Tunnelling multiplets as induced representations

A molecule with identical nuclei can have several potential minima that differ in nothing but the numbering of those nuclei. I want to find what becomes of a level of one minimum when tunnelling connects it with the others: how many states there are, which symmetry species they have, and how many of them the Pauli principle admits. I derive the answer for a general finite group and then work it out for CH₃OH.

Premises and conventions

Premise 1 (symmetry). The nuclei move on one potential surface, that of a nondegenerate, totally symmetric electronic state, with no external field. The Hamiltonian Ĥ contains no nuclear spin. It commutes with the finite group P formed by all permutations of identical nuclei and their products with the inversion E* of all positions through the centre of mass. An element g acts unitarily on functions of the nuclear configuration X by (gψ)(X) = ψ(g⁻¹X). These operations commute with overall rotations, so I fix the angular momentum J and its projection, and I leave the factor 2J + 1 out of every count.

Premise 2 (versions). A version is a minimum with numbered nuclei, taken together with all its orientations in space. Since the potential is invariant, each element of P carries a version into a version. The rigid group H consists of all elements that carry a reference version v₀ into itself. The group G is generated by H and by the permutation-inversions that I declare feasible. Thus H ⊂ G ⊂ P. Versions that G does not connect are taken to be uncoupled.

Premise 3 (rigid level). The reference version has d orthonormal states |0,a⟩, with a = 1, …, d, that carry an irreducible unitary representation D of H, of species γ:

h|0,a⟩ = Σ_b D_ba(h) |0,b⟩ for h in H.   (1)

The copies of these states in all the different versions are linearly independent. They may overlap.

Premise 4 (isolated multiplet). I diagonalise Ĥ within the space L spanned by the copies in the versions that G connects. Coupling to other rigid levels is left out.

Premise 5 (statistics). A complete state, spatial part and nuclear spin together, changes sign under the exchange of two identical fermions and is unchanged under the exchange of two identical bosons. E* acts as the identity on spin.

I write e for the identity and |K| for the order of a group K. Representations are over the complex numbers, and χ denotes a character. A star on a character means complex conjugation; a star on a permutation means multiplication by E*. From the theory of finite groups I use complete reducibility, the orthogonality of irreducible characters and Schur's lemma.

Step 1. Counting the versions

Two elements g and g′ of G produce the same version when gv₀ = g′v₀. This is equivalent to g⁻¹g′v₀ = v₀, which by the definition of H says that g⁻¹g′ lies in H, or that g′ lies in the left coset gH. The connected versions therefore correspond one to one to the left cosets of H in G.

Two cosets that share an element coincide, and every element lies in some coset. Each coset has |H| members, because h ↦ gh is one to one. The number of versions is thus

N = |G|/|H|.   (2)

I pick one representative g_j from each coset, j = 0, …, N − 1, with g₀ = e, and define

|j,a⟩ = g_j|0,a⟩.   (3)

Another representative g_j h would, by (1), mix the d states of version j among themselves, so L does not depend on my choice. By Premise 3 its dimension is Nd.

Step 2. How G acts on the copies

Take any g in G. The product g g_j lies in one coset, so there are a unique index k and a unique h in H with g g_j = g_k h. Then

g|j,a⟩ = g_k h|0,a⟩ = Σ_b D_ba(h) |k,b⟩, with h = g_k⁻¹ g g_j.

The operation moves version j to version k and acts inside it with an element of the rigid group. To write this compactly I define D°(x) to be D(x) when x lies in H and the zero matrix otherwise. The matrix M(g) of g on L then consists of d × d blocks

M_kj(g) = D°(g_k⁻¹ g g_j).   (4)

I check the multiplication law. The (k,j) block of M(g)M(g′) is

Σ_l D°(g_k⁻¹ g g_l) D°(g_l⁻¹ g′ g_j).

The second factor is nonzero for a single l, the one for which h′ = g_l⁻¹ g′ g_j lies in H. For every x in G one has D°(x)D(h′) = D°(xh′), since x and xh′ are either both in H or both outside it. The sum is therefore D°(g_k⁻¹ g g′ g_j), which is M_kj(gg′). Equation (4) defines the representation of G induced from γ, written Ind γ. Each block row and each block column of M(g) holds one unitary block, so M(g) is unitary.

Next I dispose of the overlaps. Let S be the matrix of scalar products of the states (3). It is positive definite because they are independent. Since g preserves scalar products, M†SM = S, and since M is unitary this reads SM = MS. The matrix S^(−1/2), being a function of S, commutes with M as well. The orthonormal basis obtained by applying S^(−1/2) to the states (3) consequently transforms with the same matrices (4). From here on |j,a⟩ denotes this orthonormal basis.

Step 3. The induced character

The trace of (4) is the sum of the traces of the diagonal blocks. With χ° equal to χ_γ on H and zero elsewhere,

χ_ind(g) = Σ_j χ°(g_j⁻¹ g g_j).   (5)

A version contributes to this sum when g leaves it in place. Replacing g_j by g_j h conjugates the argument by h. That changes neither its membership of H nor the value of χ_γ. I may therefore average each term over the |H| members of its coset, which turns (5) into a sum over the whole group:

χ_ind(g) = (1/|H|) Σ_(x∈G) χ°(x⁻¹ g x).   (6)

Step 4. Reciprocity

Let f be any class function on G, so that f(xyx⁻¹) = f(y). I multiply (6) by f(g)* and average over g:

(1/|G|) Σ_(g∈G) f(g)* χ_ind(g) = (1/(|G||H|)) Σ_(x∈G) Σ_(g∈G) f(g)* χ°(x⁻¹ g x).

At fixed x I substitute y = x⁻¹gx, which runs once through G as g does. Then f(g) = f(y), and χ°(y) restricts the inner sum to H. The inner sum no longer depends on x, so the sum over x gives a factor |G|. This leaves

(1/|G|) Σ_(g∈G) f(g)* χ_ind(g) = (1/|H|) Σ_(h∈H) f(h)* χ_γ(h).   (7)

I shall use (7) twice, once for the species and once for the spin weights.

For the species I take f = χ_Γ, the character of an irreducible representation Γ of G with dimension d_Γ. By character orthogonality in G, the left side is the number n_Γ of times that Γ occurs in Ind γ. By character orthogonality in H, the right side is the complex conjugate of the number of times that γ occurs in Γ restricted to H. That number is an integer, so the conjugation does nothing. Hence

Ind γ = ⊕_Γ n_Γ Γ,

n_Γ = (1/|H|) Σ_(h∈H) χ_Γ(h)* χ_γ(h) = multiplicity of γ in Γ restricted to H.   (8)

This is Frobenius reciprocity. Evaluating the character of the decomposition at e gives the dimension rule

Σ_Γ n_Γ d_Γ = Nd.   (9)

Step 5. From species to levels

The matrix of Ĥ in L commutes with every M(g). I choose a basis adapted to (8), with the same matrices for all copies of a given Γ. By Schur's lemma Ĥ has no elements between different species, and between two copies of one species it is a multiple of the d_Γ × d_Γ unit matrix. These multiples form a Hermitian matrix of size n_Γ. Its eigenvalues give n_Γ levels of species Γ, each with d_Γ spatial states. Any choice of these Hermitian matrices yields an operator that commutes with G, so G itself imposes no further degeneracy.

In the version basis, the diagonal block of Ĥ for v₀ commutes with the irreducible D(h). It is therefore a number U₀ times the unit matrix. The other diagonal blocks are the same, because g_j commutes with Ĥ. If the blocks between different versions vanish, all Nd states have the energy U₀. Otherwise the trace, which does not depend on the basis, requires the level energies U to satisfy

Σ_levels d_Γ U = Nd U₀.   (10)

The levels (8) are thus the components into which tunnelling splits the rigid level, and U₀ is their mean when each is counted with its spatial degeneracy.

Step 6. Spin weights

Since E* commutes with Ĥ and with all permutations, I can classify complete states by their parity p = ±1, the eigenvalue of E*. Premise 5 then becomes

gΨ = ε_p(g)Ψ for all g in P.   (11)

Here ε_p(g) is the sign of the permutation of the fermions contained in g, multiplied by p if g contains E*. It is a real one-dimensional representation.

On spin space, g permutes the product states labelled by the spin projections of the nuclei. Its trace is the number of product states that it leaves unchanged. Such a state has equal projections along each cycle of the permutation, so

χ_spin(g) = Π_cycles (2I + 1),   (12)

where I is the spin of the nuclei in the cycle and an unmoved nucleus counts as a cycle of length one.

For a subgroup K of P, the operator (1/|K|) Σ_(g∈K) ε_p(g) g projects onto the states that obey (11) for all g in K. Its trace on the product of a spatial level and spin space counts those states. The character of a product space is the product of the characters, so I define the weights

w_p(Γ) = (1/|G|) Σ_(g∈G) ε_p(g) χ_spin(g) χ_Γ(g),   (13)

w_p(γ) = (1/|H|) Σ_(h∈H) ε_p(h) χ_spin(h) χ_γ(h).   (14)

Each weight counts the allowed states of a whole level. The degeneracy d_Γ is already contained in χ_Γ and must not be multiplied in again.

I now multiply (13) by n_Γ and sum over Γ. Because Σ_Γ n_Γ χ_Γ = χ_ind, the result is the left side of (7) with the real class function f = ε_p χ_spin. The right side of (7) is then (14). Therefore

Σ_Γ n_Γ w_p(Γ) = w_p(γ).   (15)

The spin weight is conserved for each parity, and so is the total weight w = w₊ + w₋.

One gap remains: (11) refers to P, whereas (13) imposes it on G alone. The group G consists of the elements of P that carry the set of N connected versions into itself. A level Γ has independent copies in the |P|/|G| such sets, which are uncoupled by Premise 2 and hence degenerate. Steps 2 to 4 apply with the pair G ⊂ P in place of H ⊂ G, and (7) shows that the number of states obeying (11) on all of P equals (13). So (13), and by the same argument (14), counts the physically allowed states.

I can also see why no factor N appears in (15). Write an allowed state as Ψ = Σ_j Ψ_j, with Ψ_j the part in version j. The part of g_jΨ in version j is g_jΨ₀, and by (11) it equals ε_p(g_j)Ψ_j. Hence

Ψ_j = ε_p(g_j) g_jΨ₀.

The part in the reference version fixes all the others. Bringing in N versions multiplies the spatial states by N but adds no freedom to an allowed complete state.

Equations (2), (8) and (15) are the general result, valid under Premises 1 to 5.

Step 7. The groups for CH₃OH

I number the methyl protons 1, 2, 3 and the hydroxyl proton 4. I take the protons as spin-1/2 fermions and the carbon and oxygen nuclei as spinless. For the geometry I assume a threefold methyl top and a staggered minimum with a mirror plane through H1, C, O and H4, in which protons 2 and 3 are the one equivalent pair. The torsion angle α is the dihedral angle H1–C–O–H4 minus π. The dihedral angles of protons 2 and 3 exceed that of proton 1 by 2π/3 and 4π/3.

An element that preserves this version must leave the labels 1 and 4 in place, so the candidates are e, (23), E* and (23)*. Both (23) and E* reverse the handedness of the numbered methyl group and so give other versions. Inversion equals reflection in the mirror plane followed by a half turn about its normal, and that reflection exchanges the positions of protons 2 and 3. Thus s = (23)* returns the same version in another orientation. The rigid group H = Cs(M) consists of e and s. Its species are A′ and A″, with χ_γ(s) = η equal to +1 and −1 respectively.

I declare the internal rotation feasible. Let r be that one of the cyclic permutations (123) and (132) which advances α by 2π/3. Inversion reverses every dihedral angle, so s sends α to −α. The relations are

r³ = s² = e, srs = r⁻¹.

They give the group G = G₆, with the three classes e; r and r²; and s, rs and r²s. The last class consists of the three starred transpositions. The irreducible characters, listed in this order of classes, are

A₁: 1, 1, 1
A₂: 1, 1, −1
E: 2, −1, 0

By (2) there are N = 6/2 = 3 versions, at α = 0, 2π/3 and 4π/3.

Step 8. The multiplets of CH₃OH

I choose g_j = r^j and drop the index a, since d = 1. Using s r^j = r^(−j) s, with j counted modulo 3, I find

r|j⟩ = |j + 1⟩, s|j⟩ = η|−j⟩.   (16)

The operation r moves every version, while s leaves version 0 in place and exchanges the other two. The induced character is therefore 3, 0, η. Reducing it directly in G₆ gives

n(A₁) = (3 + 3η)/6, n(A₂) = (3 − 3η)/6, n(E) = 6/6 = 1.

For the route through (8) I read the characters at e and s. On restriction to Cs(M), A₁ becomes A′, A₂ becomes A″, and E becomes A′ ⊕ A″. Both routes give

A′ → A₁ ⊕ E, A″ → A₂ ⊕ E.   (17)

For the energies, invariance under r makes all the elements ⟨j|Ĥ|j + 1⟩ equal to one number t. Invariance under s gives ⟨0|Ĥ|1⟩ = η²⟨0|Ĥ|2⟩, and ⟨0|Ĥ|2⟩ is the complex conjugate of ⟨2|Ĥ|0⟩ = t. So t is real, and the matrix has U₀ on the diagonal and t everywhere else. The equal-amplitude sum of the three versions is the eigenvector of species A₁ or A₂, and the two combinations orthogonal to it form E:

U_A = U₀ + 2t, U_E = U₀ − t.   (18)

These satisfy U_A + 2U_E = 3U₀, as (10) demands.

For the weights I count cycles among the four protons. The elements e, r and s have 4, 2 and 3 cycles, so (12) gives χ_spin = 16, 4, 8. A three-cycle is even and a transposition is odd, so ε_p = 1, 1, −p. Equations (13) and (14) become

w_p(A₁) = (16 + 2·4 − 3·8p)/6 = 4 − 4p,
w_p(A₂) = (16 + 2·4 + 3·8p)/6 = 4 + 4p,
w_p(E) = (2·16 − 2·4)/6 = 4,
w_p(γ) = (16 − 8ηp)/2 = 8 − 4ηp.

The nondegenerate member of either multiplet has the weight 4 − 4ηp. Adding the 4 of the E level gives 8 − 4ηp, which confirms (15) for both species and both parities. Summed over parity, a rigid level of weight 16 splits into two levels of weight 8 each.

Numerical illustration

I model the torsion at J = 0 by

Ĥ = −F d²/dα² + (V₃/2)(1 − cos 3α),

acting on functions of period 2π. Energies are expressed as wavenumbers. I assume a torsional constant F = 28 cm⁻¹ and a barrier V₃ = 400 cm⁻¹. These are round model parameters, and the energies below belong to the model.

In the basis exp(imα)/√(2π), the diagonal elements are Fm² + V₃/2, and the elements between m and m ± 3 are −V₃/4. The matrix separates into three blocks with m = 3n + σ and σ = 0, +1, −1. On each block r acts as the phase exp(−2πiσ/3). The operation s reverses m, so it pairs the blocks σ = ±1 into E levels and sorts the block σ = 0 into even A₁ and odd A₂ functions.

The off-diagonal elements are negative and link all members of a block. By the Perron–Frobenius theorem, the lowest eigenvector of each truncated block is then nondegenerate and can be given positive coefficients. For σ = 0 it must therefore be even, that is, A₁. Diagonalising with n from −8 to 8 gives

U_A = 134.99 cm⁻¹ (A₁),
U_E = 143.47 cm⁻¹ (E).

Extending n to the range −12 to 12 changes neither value by more than one part in 10⁸. Both levels lie below the barrier, and their splitting is Δ = U_E − U_A = 8.48 cm⁻¹. The next level of the model lies 211.6 cm⁻¹ above U_E, more than ten times Δ. The three lowest states thus form a separate multiplet A₁ ⊕ E, the one that (17) assigns to a rigid A′ level.

The splitting Δ is compared with the gap from $U_E$ to the next level in the plot, where the barrier V₃ varies at fixed F = 28 cm⁻¹. Without a barrier they are the free-rotor spacings F and 3F, but as V₃ rises Δ falls steeply while the gap grows. The multiplet A₁ ⊕ E is thus better isolated, as Premise 4 requires, the higher the barrier; at the assumed V₃ = 400 cm⁻¹ the gap is 25 times Δ.

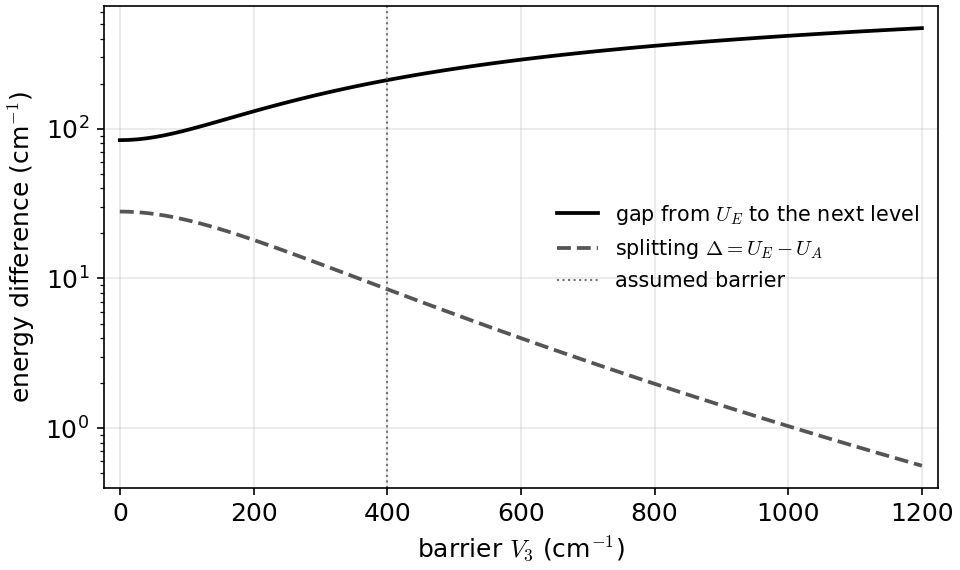

To recover the version basis I take the normalised lowest functions ψ₀, ψ₊ and ψ₋ of the three blocks, with positive coefficients so that they add in phase at α = 0, and set

|0⟩ = (ψ₀ + ψ₊ + ψ₋)/√3, |j⟩ = r^j|0⟩.

These states are orthonormal, because the three cube roots of unity sum to zero. They obey (16) with η = +1, because s fixes ψ₀ and exchanges ψ₊ with ψ₋. Inverting (18) gives

U₀ = (U_A + 2U_E)/3 = 140.65 cm⁻¹, t = −Δ/3 = -2.83 cm⁻¹.

The rigid A′ level at U₀ has 16 allowed states, 4 of positive and 12 of negative parity. Tunnelling lowers 8 of them, all of negative parity, by 5.65 cm⁻¹ into the A₁ level. It raises the other 8, which are 4 of each parity, by 2.83 cm⁻¹ into the E level.